# Stress amplification by rigid confinement of a cooled line

## The statement and its terms

**At the statement.** A metal line, bonded on all sides to a rigid enclosure and cooled by $\Delta T$ from its stress-free temperature, carries a hydrostatic stress $\sigma_L$. A blanket film of the same metal, bonded to a rigid substrate and free on top, carries a biaxial stress $\sigma_F$ after the same cooling. The result to be derived is

$$\sigma_L=\frac{E\,\Delta\alpha\,\Delta T}{1-2\nu},\qquad \sigma_F=\frac{E\,\Delta\alpha\,\Delta T}{1-\nu},\qquad A\equiv\frac{\sigma_L}{\sigma_F}=\frac{1-\nu}{1-2\nu}. \tag{1}$$

Here $E$ and $\nu$ are the Young's modulus and Poisson's ratio of the metal at the final temperature, and $\Delta\alpha=\alpha_m-\alpha_s$ is the excess of its linear expansion coefficient over that of its surroundings. The metal is homogeneous, isotropic and linearly elastic. We take $\Delta\alpha>0$ and count $\Delta T$ positive for cooling. No current flows.

**At "hydrostatic" and "biaxial".** Tension is positive. The $x$ axis runs along the line, $y$ across it and $z$ normal to the wafer. Repeated indices are summed. The mean stress is $\sigma_h=\sigma_{kk}/3$, and the stress deviator is $s_{ij}=\sigma_{ij}-\sigma_h\delta_{ij}$. A state is hydrostatic when $s_{ij}=0$. Biaxial means here that $\sigma_{xx}=\sigma_{yy}$ and that the other components vanish. The factor $A$ therefore compares a stress acting in three directions with one acting in two.

**At "rigid".** The enclosure changes size with temperature, with the same coefficient $\alpha_s$ in every direction, but the forces that the metal exerts on it do not deform it. "All sides" includes the two ends of the line. The substrate of the film is rigid in the same sense and has the same $\alpha_s$.

**At the product $\Delta\alpha\,\Delta T$.** Take a length $\ell_0$ shared by metal and cavity at the stress-free temperature. After cooling, the cavity measures $\ell_0(1-\alpha_s\Delta T)$, whereas the metal, if set free, would measure $\ell_0(1-\alpha_m\Delta T)$. To first order in the thermal strains, the stretch needed to make the metal fit is

$$\varepsilon_0=(\alpha_m-\alpha_s)\,\Delta T .$$

This mismatch is the same in all directions. If the coefficients depend on temperature, $\varepsilon_0$ is the integral of $\alpha_m-\alpha_s$ over the cooling interval, and the derivations below are unchanged.

**At "strain".** Measure the displacement $u_i$ of a point in the metal from the place it would occupy if it followed the contraction of the surroundings. A bonded, rigid wall then means $u_i=0$. The strain belonging to this displacement and the elastic strain, which is measured from the free metal at the final temperature, are

$$\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i),\qquad \eta_{ij}=\varepsilon_{ij}+\varepsilon_0\delta_{ij}. \tag{2}$$

Stress responds to $\eta_{ij}$. A metal that has not moved at all relative to its enclosure is thus stretched by $\varepsilon_0$ in every direction. Both routes start from the geometry expressed in (2).

## Route 1: Hooke's law and the balance of forces

**At the form of Hooke's law.** A tension $\sigma_{xx}$ acting alone gives the elastic strain $\sigma_{xx}/E$ along $x$ and $-\nu\sigma_{xx}/E$ along $y$ and $z$. Superposing three such loads gives

$$\begin{aligned}E\eta_{xx}&=\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz}),\\ E\eta_{yy}&=\sigma_{yy}-\nu(\sigma_{zz}+\sigma_{xx}),\\ E\eta_{zz}&=\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy}).\end{aligned} \tag{3}$$

In an isotropic solid these relations hold along the principal axes of any stress. In arbitrary axes they become

$$E\eta_{ij}=(1+\nu)\sigma_{ij}-\nu\,\sigma_{kk}\delta_{ij}. \tag{4}$$

We require $E>0$ and $-1<\nu<\tfrac12$. Without body forces, equilibrium demands $\partial_j\sigma_{ij}=0$. A solution must satisfy this equation, together with (2), (4) and the boundary conditions.

**At "the strain in the line is zero".** The wall fixes the displacement on the boundary and leaves the interior to be found. Try $u_i=0$ throughout, so that $\eta_{ij}=\varepsilon_0\delta_{ij}$. The off-diagonal parts of (4) make all shear stresses vanish. Subtracting the second equation of (3) from the first gives

$$(1+\nu)(\sigma_{xx}-\sigma_{yy})=0,$$

and the same holds for the other pairs. The three normal stresses therefore share one value $\sigma_L$. Any one of the equations (3) now reads $E\varepsilon_0=\sigma_L-2\nu\sigma_L$, so that

$$\sigma_{ij}=\sigma_L\delta_{ij},\qquad \sigma_L=\frac{E\varepsilon_0}{1-2\nu}. \tag{5}$$

This stress is uniform and so satisfies equilibrium. The trial displacement also vanishes on the wall. It is a solution.

**At "the" solution.** Suppose that there were a second one, and mark the differences between the two with primes. The mismatch cancels in the difference, so $\sigma'_{ij}$ and $\varepsilon'_{ij}$ are related by (4). Also $\partial_j\sigma'_{ij}=0$ inside and $u'_i=0$ on the wall. With $n_j$ the outward normal, the divergence theorem gives

$$\int\sigma'_{ij}\varepsilon'_{ij}\,dV=\oint u'_i\sigma'_{ij}n_j\,dS-\int u'_i\,\partial_j\sigma'_{ij}\,dV=0 .$$

Insert (4) and split the stress into mean and deviator. The integrand on the left becomes

$$\sigma'_{ij}\varepsilon'_{ij}=\frac{(1+\nu)\,s'_{ij}s'_{ij}+3(1-2\nu)\,\sigma_h'^{\,2}}{E}.$$

Both coefficients are positive in the stated range of $\nu$. The integral can vanish only if $s'_{ij}$ and $\sigma'_h$ vanish throughout, so the two stress fields coincide.

**At the missing dimensions.** Neither the size nor the shape of the cavity entered this argument. Equation (5) holds for a square, a flat or a round cross-section and for any length. Under the rigid-wall premise the stress at a corner is the same as at the centre.

**At "the film has no vertical stress".** Let the film extend without limit in $x$ and $y$, bonded at $z=0$ and free at $z=t$, with a displacement that depends on $z$ alone. Then $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=0$, and equilibrium reduces to

$$\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0 .$$

These three stresses vanish at the free top. Being independent of $z$, they vanish at every depth. The balance of forces thus carries a condition stated at the surface through the whole thickness.

**At the film stress.** With $\sigma_{zz}=0$ and $\eta_{xx}=\eta_{yy}=\varepsilon_0$, the first two equations of (3) again force $\sigma_{xx}=\sigma_{yy}$, and (4) gives $\sigma_{xy}=0$. Calling the common value $\sigma_F$, we have $E\varepsilon_0=\sigma_F-\nu\sigma_F$, or

$$\sigma_F=\frac{E\varepsilon_0}{1-\nu}. \tag{6}$$

Dividing (5) by (6) cancels $E$ and $\varepsilon_0$ and gives $A=(1-\nu)/(1-2\nu)$. This completes the first derivation of (1).

**At "exceeds".** Since

$$A-1=\frac{\nu}{1-2\nu},$$

the line stress exceeds the film stress for $0<\nu<\tfrac12$. At $\nu=0$ the three equations (3) decouple and the two stresses are equal. For positive $\nu$, a tension along one axis tends to shorten the other two, and each of these that is clamped needs extra tension to keep its length. With $n$ axes clamped and the others free of stress, (3) gives $E\varepsilon_0=\sigma-(n-1)\nu\sigma$. The denominators $1$, $1-\nu$ and $1-2\nu$ thus belong to a bar held at its ends, to the film and to the enclosed line.

**At the free top.** The third equation of (3) gives $\eta_{zz}=-2\nu\sigma_F/E$ in the film. By (2), its thickness strain relative to the surroundings is

$$\varepsilon_{zz}=-\frac{2\nu}{1-\nu}\,\varepsilon_0-\varepsilon_0=-\frac{1+\nu}{1-\nu}\,\varepsilon_0 . \tag{7}$$

This is the motion that the enclosure forbids. To undo it, pull on the top with a normal traction $p$ while the in-plane strains stay fixed. By (3), each in-plane stress rises by $\nu p/(1-\nu)$, and the thickness strain rises by

$$\frac1E\left(p-\frac{2\nu^2p}{1-\nu}\right)=\frac{(1+\nu)(1-2\nu)}{E(1-\nu)}\,p .$$

This cancels (7) when $p=E\varepsilon_0/(1-2\nu)=\sigma_L$. The in-plane stress is then $\sigma_F+\nu\sigma_L/(1-\nu)=\sigma_L$. The excess of $\sigma_L$ over $\sigma_F$ is therefore the Poisson response to holding the top in place.

## Route 2: the minimum of the free energy

**At the starting point.** This route uses neither (3) nor the equation of equilibrium. Its principle is that, at fixed temperature and with fixed walls, the metal takes the displacement field of least Helmholtz free energy. Split the elastic strain into a change of volume and a change of shape:

$$\theta=\eta_{kk},\qquad d_{ij}=\eta_{ij}-\tfrac13\theta\,\delta_{ij}.$$

The free energy density has no term linear in $\eta_{ij}$, because the free metal is unstressed. An isotropic quadratic function of a symmetric tensor is a combination of the two invariants $\theta^2$ and $d_{ij}d_{ij}$. Apart from a function of temperature that does not affect the minimum, the density is therefore

$$f=\tfrac12\kappa\theta^2+G\,d_{ij}d_{ij}. \tag{8}$$

This defines the bulk modulus $\kappa$ and the shear modulus $G$, both taken positive. Stress is defined by the reversible isothermal work, $df=\sigma_{ij}\,d\eta_{ij}$, which gives

$$\sigma_{ij}=\kappa\theta\,\delta_{ij}+2G\,d_{ij}. \tag{9}$$

**At what the wall fixes.** Let angle brackets denote an average over the line, whose volume is $V$. For any displacement that vanishes on the wall,

$$\langle\varepsilon_{kk}\rangle=\frac1V\oint u_in_i\,dS=0,\qquad\text{so}\qquad\langle\theta\rangle=3\varepsilon_0 .$$

Internal displacements can move dilation from one place to another, but they cannot change its average. The factor of three converts a linear mismatch into a mismatch of volume.

**At the minimum for the line.** Write $\langle\theta^2\rangle$ as the square of the mean plus the variance. Then

$$\langle f\rangle=\tfrac92\kappa\varepsilon_0^2+\tfrac12\kappa\left\langle(\theta-3\varepsilon_0)^2\right\rangle+G\langle d_{ij}d_{ij}\rangle .$$

The first term is the same for every allowed field, and the other two cannot be negative. Both vanish for $u_i=0$, so the lower bound is reached, and a field that reaches it must have $\theta=3\varepsilon_0$ and $d_{ij}=0$ throughout. The minimum is

$$f_L=\tfrac92\kappa\varepsilon_0^2 . \tag{10}$$

Since $d_{ij}=0$, the stress (9) is hydrostatic.

**At the step from energy to stress.** Imagine the cavity enlarged at fixed temperature by a further linear strain $d\varepsilon_0$ in all directions. Its volume grows by the fraction $3\,d\varepsilon_0$, and the wall does the work $3\sigma_L\,d\varepsilon_0$ per unit volume of the metal. Equating this to $df_L$ gives

$$\sigma_L=\frac13\frac{df_L}{d\varepsilon_0}=3\kappa\varepsilon_0 . \tag{11}$$

The line stress is the bulk modulus times the volume mismatch. The shear modulus is absent because no element of the line changes shape.

**At the freedom left to the film.** Take again a displacement that depends on $z$ alone, so that $\eta_{xx}=\eta_{yy}=\varepsilon_0$ and $\eta_{xy}=0$. The other three strains are set by the derivatives $du_i/dz$. As the top may end up anywhere, these derivatives can be chosen independently at each height, and $f$ can be minimised layer by layer. The shears $\eta_{xz}$ and $\eta_{yz}$ add $2G(\eta_{xz}^2+\eta_{yz}^2)$ to $f$ and so vanish at the minimum.

One unknown remains, $\zeta=\eta_{zz}$. The dilation is $\theta=2\varepsilon_0+\zeta$, and the diagonal entries of $d_{ij}$ are $(\varepsilon_0-\zeta)/3$ times $1$, $1$ and $-2$. Hence

$$f(\zeta)=\tfrac12\kappa(2\varepsilon_0+\zeta)^2+\tfrac23G(\varepsilon_0-\zeta)^2 . \tag{12}$$

The volume term vanishes at $\zeta=-2\varepsilon_0$ and the shape term at $\zeta=\varepsilon_0$. The enclosed line is held at the second value. The film can lower its volume energy by accepting some shape energy.

**At the minimum for the film.** The second derivative of (12) is $\kappa+4G/3>0$, so its stationary point is the minimum. The condition is

$$\kappa(2\varepsilon_0+\zeta)-\tfrac43G(\varepsilon_0-\zeta)=0,\qquad\text{so}\qquad\zeta=\frac{4G-6\kappa}{3\kappa+4G}\,\varepsilon_0 .$$

At this point

$$2\varepsilon_0+\zeta=\frac{12G\varepsilon_0}{3\kappa+4G},\qquad \varepsilon_0-\zeta=\frac{9\kappa\varepsilon_0}{3\kappa+4G},$$

and substitution in (12) gives

$$f_F=\frac{18\kappa G\,(4G+3\kappa)}{(3\kappa+4G)^2}\,\varepsilon_0^2=\frac{18\kappa G}{3\kappa+4G}\,\varepsilon_0^2 . \tag{13}$$

Now stretch the substrate by $d\varepsilon_0$ along both $x$ and $y$. The two in-plane stresses are equal by symmetry and do the work $2\sigma_F\,d\varepsilon_0$ per unit volume. The accompanying change of $\zeta$ contributes nothing, because $f$ is stationary in $\zeta$. Thus

$$\sigma_F=\frac12\frac{df_F}{d\varepsilon_0}=\frac{18\kappa G}{3\kappa+4G}\,\varepsilon_0,\qquad A=\frac{3\kappa+4G}{6G}. \tag{14}$$

**At the conversion to $E$ and $\nu$.** To keep the routes independent, we obtain these constants from (8) as well. Give a bar the axial elastic strain $\eta_1$ and let its two lateral strains take a common value $\eta_2$. Then

$$f=\tfrac12\kappa(\eta_1+2\eta_2)^2+\tfrac23G(\eta_1-\eta_2)^2 .$$

Minimising over $\eta_2$ requires $2\kappa(\eta_1+2\eta_2)=\tfrac43G(\eta_1-\eta_2)$. By definition the solution is $\eta_2=-\nu\eta_1$, and the minimum is $\tfrac12E\eta_1^2$. This yields

$$\nu=\frac{3\kappa-2G}{2(3\kappa+G)},\qquad E=\frac{9\kappa G}{3\kappa+G}, \tag{15}$$

from which

$$1-2\nu=\frac{3G}{3\kappa+G},\qquad 1-\nu=\frac{3\kappa+4G}{2(3\kappa+G)} .$$

It follows that $E/(1-2\nu)=3\kappa$ and $E/(1-\nu)=18\kappa G/(3\kappa+4G)$. Equations (11) and (14) are therefore the three statements of (1), which completes the second derivation.

**At the ratio of mean stresses.** The film has the mean stress $2\sigma_F/3$ and the line has $\sigma_L$. Their ratio is $\tfrac{3}{2}A$, and (10) and (13) show that the stored energies stand in the same ratio:

$$\frac{\sigma_L}{2\sigma_F/3}=\frac{f_L}{f_F}=\frac32A=1+\frac{3\kappa}{4G}. \tag{16}$$

This ratio exceeds 1 for all positive $\kappa$ and $G$, including those for which $\nu$ is negative.

**At the pole $\nu=\tfrac12$.** By (15), $\nu\to\tfrac12$ means $\kappa/G\to\infty$. If $E$ is held fixed, $\kappa$ grows without bound, and so does $\sigma_L$. If $\kappa$ is held fixed, $G$ tends to zero: the line stress stays at $3\kappa\varepsilon_0$ while the film stress tends to zero. The factor $A$ diverges in both cases, so a large $A$ does not by itself imply a large line stress.

## A model cobalt line in silicon nitride

**At the inputs.** Consider a model of a cobalt local interconnect encased in silicon nitride on a silicon wafer. It is stress-free at 400 °C and is cooled to 20 °C, so that $\Delta T$ is 380 K. For the metal we assume a Young's modulus of 200 GPa, a Poisson's ratio of 0.3 and an expansion coefficient of 13 ppm/K. The nitride is assumed to be rigid and to follow the wafer's expansion in all three directions. For silicon we take the compiled value of 2.6 ppm/K near room temperature (Kaye and Laby Online, NPL) and assume that it holds over the whole interval. The numbers that follow belong to this model, not to cobalt or silicon nitride as materials.

**At the values.** The mismatch $\varepsilon_0$ is 0.395 %. Inverting (15) gives $\kappa$ = 167 GPa and $G$ = 76.9 GPa.

| Quantity | Blanket film | Enclosed line |
|---|---|---|
| $\sigma_{xx}=\sigma_{yy}$ (GPa) | 1.13 | 1.98 |
| $\sigma_{zz}$ (GPa) | 0 | 1.98 |
| Mean stress (GPa) | 0.753 | 1.98 |
| $\sigma_{xx}$ per kelvin of cooling (MPa/K) | 2.97 | 5.20 |
| Thickness strain $\varepsilon_{zz}$ (%) | −0.734 | 0 |
| Stored energy (MJ/m³) | 4.46 | 11.7 |

The amplification $A$ is 1.75. The mean stress and the stored energy are each larger in the line by the factor 2.625.

## What each route assumes

**Common to both.** The strains are small, the temperature is uniform, and body forces and surface stresses are left out. The metal is homogeneous and isotropic in both stiffness and expansion, and it is free of stress at one temperature. It responds elastically, with no plastic flow, no transport of atoms and no voids. The surroundings are rigid and have a single expansion coefficient. The film has no edges, and its displacement depends on height alone. The bond holds everywhere, which by (5) requires the wall of the line to sustain a normal tension $\sigma_L$.

**Particular to Route 1.** It takes as given the linear law (4), with $E$ and $\nu$ as its constants, and the local balance of forces. The vanishing of the traction on top of the film is imposed as a boundary condition. The field in the line is guessed and then shown to be unique. That proof needs fields smooth enough for the divergence theorem, together with $E>0$ and $-1<\nu<\tfrac12$. No thermodynamic potential is invoked.

**Particular to Route 2.** It takes as given a free energy that is a function of the present strain and temperature, has the quadratic form (8) with $\kappa>0$ and $G>0$, and is least in equilibrium. The competing displacements are continuous and vanish at the bonded walls. No field is guessed in advance and no traction is prescribed. By (9), the condition $df/d\zeta=0$ is the statement $\sigma_{zz}=0$, so the free-surface condition of Route 1 appears here as a consequence.

**At the two ranges of validity.** The inverse of (15) is

$$\kappa=\frac{E}{3(1-2\nu)},\qquad G=\frac{E}{2(1+\nu)} .$$

Positive $\kappa$ and $G$ are thus equivalent to $E>0$ and $-1<\nu<\tfrac12$, and the two routes cover the same solids. Because they share the premises of rigidity, elasticity and absence of voids, their agreement does not test those premises. The remaining comments take them in turn.

**At the premise of rigidity.** Replace the rigid enclosure by an unbounded, isotropic elastic one with shear modulus $G_e$ and the same $\alpha_s$. Let the line be an infinite circular cylinder of radius $a$, with no axial displacement in either medium. With $r$ the distance from the axis, take the radial displacement

$$u_r=Br\quad(r<a),\qquad u_r=\frac{Ba^2}{r}\quad(r>a),$$

which is continuous at the wall. Outside, the dilation vanishes, and the radial and hoop stresses are $\sigma_{rr}=-\sigma_{\phi\phi}=-2G_eBa^2/r^2$. They satisfy the equilibrium condition $d\sigma_{rr}/dr+(\sigma_{rr}-\sigma_{\phi\phi})/r=0$. Inside, the elastic strains are $\varepsilon_0$ along the axis and $\varepsilon_0+B$ across it, and (9) gives the uniform stresses

$$\sigma_{rr}=\sigma_{\phi\phi}=\sigma_L+2\left(\kappa+\tfrac13G\right)B,\qquad \sigma_{xx}=\sigma_L+2\left(\kappa-\tfrac23G\right)B .$$

Continuity of $\sigma_{rr}$ at $r=a$ requires $B=-\sigma_L/(2D)$, where $D=\kappa+G/3+G_e$. In the line, therefore,

$$\sigma_{rr}=\sigma_L\frac{G_e}{D},\qquad \sigma_{xx}=\sigma_L\frac{G+G_e}{D},\qquad \sigma_h=\sigma_L\left(1-\frac{\kappa}{D}\right). \tag{17}$$

All three tend to $\sigma_L$ as $G_e\to\infty$. The mean stress rises steadily with $G_e$, so $\sigma_L$ is its upper bound in this geometry. The fractional shortfall is $\kappa/D$, and the stresses approach the rigid result when $G_e\gg\kappa+G/3$.

**At how stiff the wall must be.** By (16), the mean stress of the film can be written as $\sigma_L[1-\kappa/(\kappa+4G/3)]$. This is the mean stress in (17) at $G_e=G$. The circular line therefore carries more mean tension than the film when its enclosure is stiffer in shear than the metal, and less when the enclosure is softer.

How stiff must the enclosure be before it acts as a rigid one? The plot shows the three stresses of (17) against $G_e$ for the model line, with $\kappa$ = 167 GPa, $G$ = 76.9 GPa and $\varepsilon_0$ = 0.395 % held fixed. A soft enclosure leaves little but the axial stress $E\varepsilon_0$ of a bar held at its ends, the mean stress passes that of the film at $G_e=G$, and the three curves close in on the hydrostatic value $\sigma_L$ = 1.98 GPa only when the wall is many times stiffer than the metal.

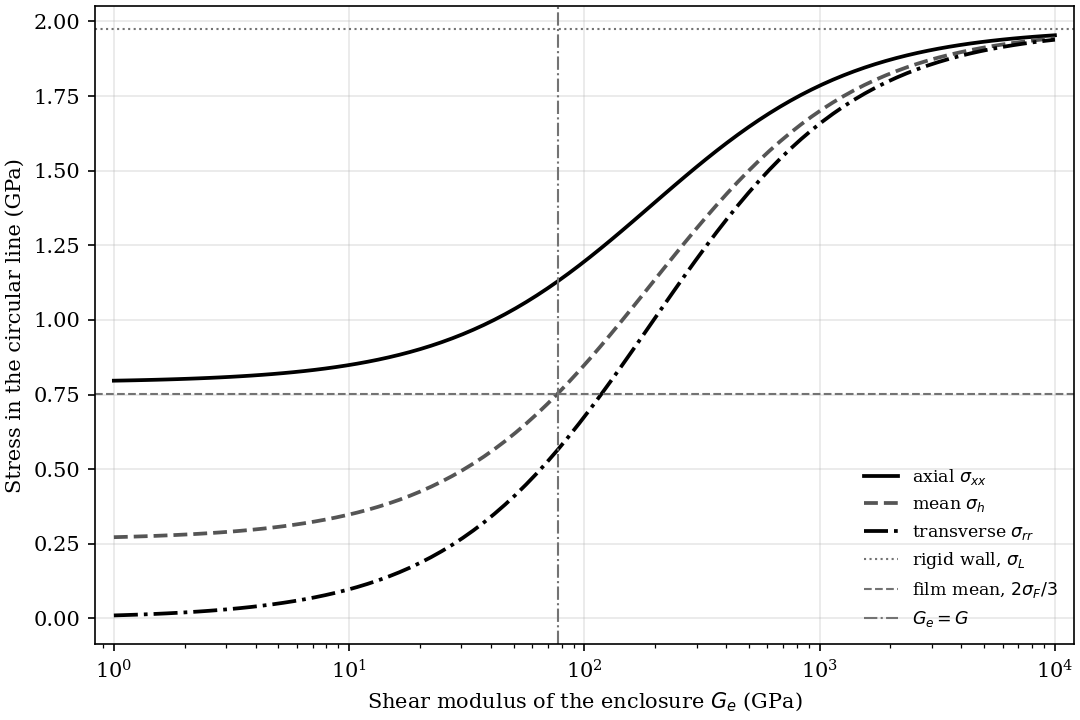

For an assumed $G_e$ of 100 GPa, the model line has a transverse stress of 0.676 GPa and an axial stress of 1.20 GPa. Its mean stress is 0.849 GPa, which is above the film's 0.753 GPa but less than half of the rigid value. To reach $9/10$ of the rigid value, the wall would need $G_e=9\kappa-G/3$, or 1470 GPa.

**At the premise of elasticity.** Let the metal obey the von Mises criterion, yielding when $\sigma_{eq}=(\tfrac32s_{ij}s_{ij})^{1/2}$ reaches a yield stress $Y$. In the film the deviator has the diagonal entries $\sigma_F/3$, $\sigma_F/3$ and $-2\sigma_F/3$, so $\sigma_{eq}=\sigma_F$. The film remains elastic for

$$\Delta T<\frac{(1-\nu)\,Y}{E\,\Delta\alpha},$$

which for the model cooling requires $Y$ above 1.13 GPa. In the rigidly enclosed line $s_{ij}=0$, so the criterion is not met at any $\Delta T$. If the film yields without hardening, its stress stays at $Y$ on further cooling while $\sigma_L$ keeps rising. The ratio of the stresses is then $\sigma_L/Y$, which is larger than $A$.

**At the premise of no voids.** Keep the rigid wall, but let atoms move so that voids of total volume $V_v\ll V$ open. Suppose that the atoms are conserved and keep their stress-free volume, which totals $V(1-3\varepsilon_0)$ to first order. The metal now fills the volume $V-V_v$, so its average elastic dilation is $3\varepsilon_0-V_v/V$. The trace of (9) gives

$$\langle\sigma_h\rangle=\sigma_L-\kappa\,\frac{V_v}{V}. \tag{18}$$

Opening a void thus lowers the average tension, with no current involved. The average reaches zero at $V_v/V=3\varepsilon_0$, a fraction that does not depend on the elastic constants. For the model line it is 1.19 %. In a line 1000 nm long, this volume equals that of one void spanning the cross-section over a length of 11.9 nm.